Dear colleague,

The growth rate we use for your bismuth jet rests on zero viscosity. Here is where that premise enters, and what the first viscous term does to the rate.

**Where the assumption enters**

Take an incompressible liquid column of radius $a$, density $\rho$ and constant surface tension $\sigma$ in vacuum, without gravity, seen in the frame moving with the jet. Its surface is $r=a+\zeta$, and all small axisymmetric disturbances vary as $e^{ikz+st}$. Write $x=ka$; $I_0$ and $I_1$ are modified Bessel functions, and a prime is a derivative with respect to the argument.

Without viscosity, a flow that starts irrotational stays so. The velocity is $\nabla\phi$ with $\phi=A\,I_0(kr)$, and the pressure disturbance is $p=-\rho s\phi$. Two conditions hold at $r=a$:

$$s\zeta=AkI_1(x),\qquad p=-\frac{\sigma}{a^2}(1-x^2)\,\zeta .$$

The second is the linearised change of capillary pressure. Eliminating $A$ and $\zeta$ gives

$$s_0^2=\frac{\sigma}{\rho a^3}\,x(1-x^2)\frac{I_1(x)}{I_0(x)} .$$

For $0<x<1$ this rate is real. It peaks at $x_m=$ 0.697, where $s_0=$ 0.343 $\sqrt{\sigma/(\rho a^3)}$.

Zero viscosity keeps the flow irrotational, reduces the normal stress to pressure alone, and leaves no condition to set on the tangential stress. With viscosity $\eta$, the potential flow would leave a tangential stress $2i\eta k^2AI_1(x)$ on a surface that has nothing outside to balance it.

**The first correction**

Let the liquid be Newtonian, with $\nu=\eta/\rho$. Add to $\nabla\phi$ a divergence-free rotational flow that obeys $s\mathbf w=\nu\nabla^2\mathbf w$:

$$w_r=CkI_1(lr),\qquad w_z=iClI_0(lr),\qquad l^2=k^2+\frac{s}{\nu}.$$

Zero tangential stress at $r=a$ requires

$$C\,I_1(la)=-\frac{2k^2}{l^2+k^2}\,A\,I_1(x).$$

The total radial velocity there is then $AkI_1(x)\,s/(s+2\nu k^2)$, so that

$$\zeta=\frac{AkI_1(x)}{s+2\nu k^2}.$$

The normal condition becomes $p-2\eta\,\partial_r u_r=-(\sigma/a^2)(1-x^2)\zeta$, where $u_r$ is the total radial velocity. Inserting the fields gives the full viscous relation

$$(s+2\nu k^2)(s+2\nu k^2B)=s_0^2,$$

$$B=\frac{I_1'(x)}{I_0(x)}-\frac{2kl}{l^2+k^2}\,\frac{I_1(x)}{I_0(x)}\,\frac{I_1'(la)}{I_1(la)} .$$

Now let $\nu\to0$ at fixed $x$ between 0 and 1. Then $l$ grows as $\nu^{-1/2}$, and the second term of $B$ vanishes as $\nu^{1/2}$. It enters the rate at order $\nu^{3/2}$. To first order in $\nu$, with $I_1'(x)=I_0(x)-I_1(x)/x$,

$$s=s_0-\nu k^2\left[1+\frac{I_1'(x)}{I_0(x)}\right]=s_0-\nu k^2\left[2-\frac{I_1(x)}{xI_0(x)}\right].$$

The two terms of the first bracket have separate origins. The 1 comes from the rotational flow that removes the tangential stress; the ratio comes from the viscous normal stress of the potential flow. Since $I_1'(x)<I_0(x)$, the tangential condition supplies the larger part.

In units of $\sqrt{\sigma/(\rho a^3)}$ the rate is $S=S_0(x)-\mathrm{Oh}\,D(x)$, with

$$\mathrm{Oh}=\frac{\eta}{\sqrt{\rho\sigma a}},\qquad D(x)=2x^2-x\frac{I_1(x)}{I_0(x)} .$$

Because $S_0'(x_m)=0$, the peak rate falls by $\mathrm{Oh}\,D(x_m)$ to first order, with $D(x_m)=$ 0.742. The peak itself moves by $\delta x=\mathrm{Oh}\,D'(x_m)/S_0''(x_m)$.

**Size for a jet of your kind**

I use a model liquid-metal jet with assumed radius 10 µm, density 10000 kg/m³, surface tension 0.4 N/m and viscosity 0.0015 Pa s. The results belong to this model, not to measured bismuth.

| Quantity | Value |
|---|---|
| $\mathrm{Oh}$ | 0.00750 |
| Inviscid e-folding time at $x_m$ | 14.6 µs |
| E-folding time with first correction | 14.8 µs |
| Fall in peak rate, first correction | 1.62 % |
| Fall in rate at $x_m$, full viscous relation | 1.55 % |
| First-order shift $\delta x$ | −0.00609 |

The two values for the fall agree to within a tenth of their size. The negative $\delta x$ means that the fastest-growing wavelength $2\pi a/x$ lengthens, by 0.87 % to first order.

At fixed $\rho$, $\sigma$ and $\eta$, the first-order relative fall in the peak rate scales as $a^{-1/2}$. For a jet of one quarter the radius it is therefore twice as large, 3.24 % in this model.

The first correction overstates the fall in rate, and its gap to the full viscous relation widens as $\mathrm{Oh}$ grows. Both curves give the fall relative to the inviscid rate, at the fixed wavenumber $x_m=$ 0.697. The vertical lines mark the model jet and the jet of one quarter the radius.

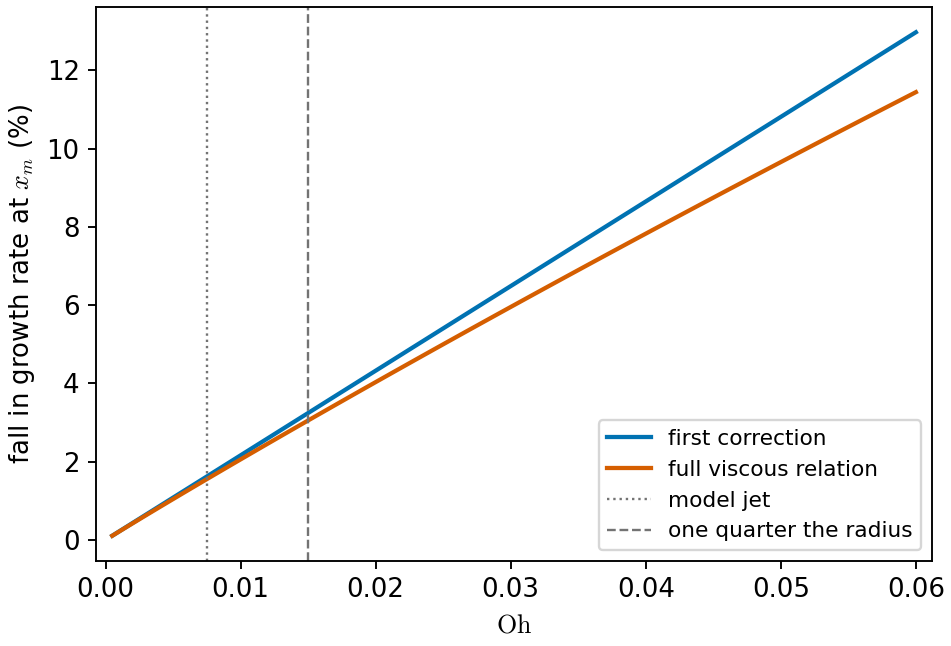

